Dear colleague,

You asked how wide the erosion ring of your magnetron should be. The setting is a circular titanium target of diameter D = 15 cm in N₂, a discharge voltage V = 400 V, a field B = 20 mT parallel to the target at the centre of the ring, and field lines of curvature radius Rc = 4 cm. I first give an attempt that is wrong, then the repair.

The premises are these. The whole voltage V drops across a collisionless sheath, which I treat as a layer of zero thickness on the target. Above it the potential is flat. Secondary electrons leave the target at rest and move non-relativistically without collisions. The ring is treated as locally straight. Axes are right-handed: x runs across the ring from its centre, y upward from the target, z along the ring. The field lines are arcs of concentric circles about an axis below the target surface, and at x = 0 the field points along −x. The elementary charge is e > 0 and the electron mass is m.

The ring is defined by the electrons released at its centre. The highest field line they can reach bounds the region where they ionise. Ions from this region fall straight down, so the ring is the strip of target under that line. Rc denotes the curvature radius of this bounding line.

THE ATTEMPT (WRONG)

Line 1. The plasma electrons have a temperature Te, with kTe = 3 eV, an assumed value. Their most probable speed is √(2kTe/m), and this speed sets the size of the orbits that bound the ring.

Line 2. The gyroradius is therefore

r_th = √(2kTe m)/(eB) = 0.292 mm.

Line 3. The bounding line has its top at height r_th and curvature radius Rc. For r_th ≪ Rc it meets the target at x = ±√(2 r_th Rc), so the width is

w_th = 2√(2 r_th Rc) = 9.67 mm. (Wrong answer.)

THE SYMPTOM

The voltage has dropped out: at fixed Te, B and Rc, this width is the same for any V. A single orbit shows that this cannot be right.

Follow an electron released at x = 0. There the electric force is along y and the magnetic field along x, so nothing pushes the electron out of the plane x = 0. As it rises, the magnetic force along the ring gives

m dv_z/dt = −eB v_y, hence v_z = −eBy/m.

At the supposed ceiling y = r_th, the motion along z holds the energy

½(eB r_th)²/m = kTe = 3 eV.

But the sheath has given the electron eV = 400 eV. The remaining 397 eV is in upward motion, and the electron passes straight through its ceiling.

THE FAULTY LINE

It is the last clause of line 1. The thermal speed is correctly written for the plasma electrons, but the ring was defined by electrons released from the target. Their speed comes from the sheath:

v₀ = √(2(e/m)V).

The geometry of line 3 survives once the right height is put into it.

THE MENDED DERIVATION

Step 1: how far an electron can climb. Let R be the distance from the axis of the circular field lines, and R₀ its value at the centre of the ring on the target. I take the field strength as B throughout the layer the electrons visit. A current-free field with concentric circular lines falls as 1/R, so it would change by the fraction 1 − R₀/Rc across this layer. Constant B thus belongs to the limit of a layer thin compared with Rc.

The magnetic force along z depends on the velocity across the field lines, dR/dt:

m dv_z/dt = −eB dR/dt, hence m v_z = −eB(R − R₀).

Energy conservation allows at most |v_z| = v₀. Therefore

R − R₀ ≤ m v₀/(eB) = r_ce, with r_ce = √(2(m/e)V)/B.

Step 2: the limit is reached. In the plane x = 0, R − R₀ is the height y, and energy conservation gives

v_y² = v₀² − (eBy/m)² = v₀²(1 − y²/r_ce²).

The upward motion stops at y = r_ce. The orbit above the sheath is a semicircle of radius r_ce centred on the target surface. For your setting,

r_ce = 3.37 mm.

Step 3: from height to width. The bounding line has radius Rc and its top at y = r_ce, so the axis lies Rc − r_ce below the target. At the target, Pythagoras gives

(w/2)² = Rc² − (Rc − r_ce)² = 2 r_ce Rc − r_ce².

For r_ce ≪ Rc the last term drops out, and

w = 2√(2 r_ce Rc) = 32.8 mm.

Keeping the last term gives 32.1 mm, which is 2.1 percent less. This compares the two chord formulas at the same r_ce; it does not include the variation of B across the layer.

Since r_ce varies as V^(1/2)/B, the width varies as

w ∝ V^(1/4) B^(−1/2) Rc^(1/2).

Neither the target metal nor the gas enters this formula. At fixed B and Rc, doubling the voltage widens the ring by a factor 1.19; at fixed V and Rc, halving the field widens it by 1.41.

Step 3 is illustrated by plotting the leading-order width w against the discharge voltage V, at fixed B = 20 mT and Rc = 4 cm, together with the wrong width w_th for kTe = 3 eV. The mended width rises with V, ever more slowly, while the wrong one stays flat and lies well below it over the whole range.

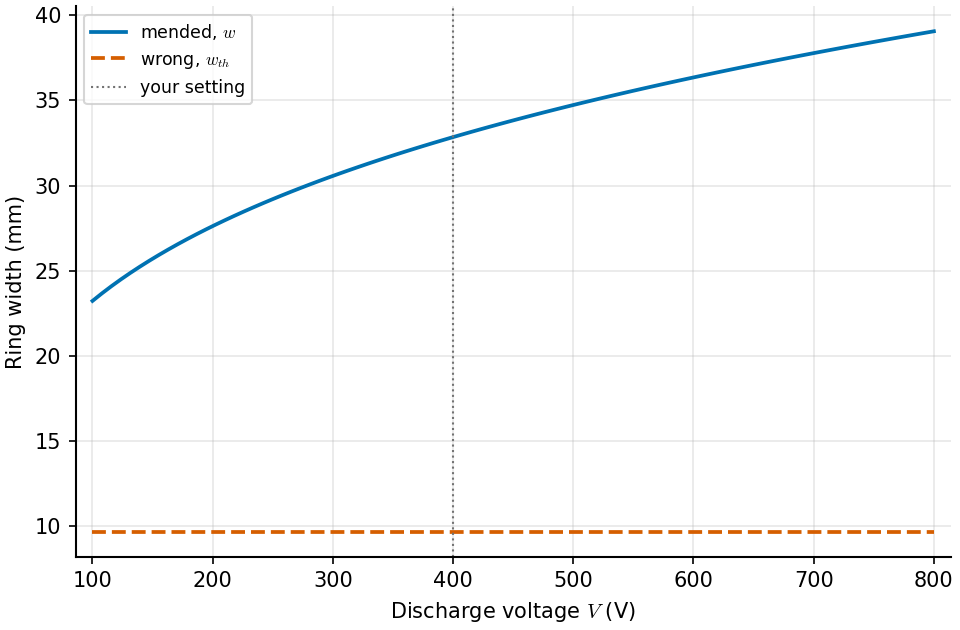

THE SIZE OF THE ERROR

The two leading-order widths compare as follows.

Thermal gyroradius (wrong): height 0.292 mm, width 9.67 mm
Sheath-accelerated secondaries: height 3.37 mm, width 32.8 mm

The slip makes the ring too narrow by 23.2 mm, or 70.6 percent of the mended width. The ratio is

w/w_th = (eV/kTe)^(1/4) = 3.40.

The fourth root softens the dependence on the assumed temperature: with twice that kTe, the ratio would still be 2.86.

The error carries over to the current density. Let the ring be centred at an assumed radius a = 4.5 cm on your target. Its area is

π(a + w/2)² − π(a − w/2)² = 2πaw.

With the mended width the outer edge lies at 61.4 mm, inside the target radius of 75.0 mm, and the ring covers 52.6 percent of the target. The wrong width would give 15.5 percent. For the same discharge current, the slip therefore overstates the mean current density on the ring by the same factor, 3.40.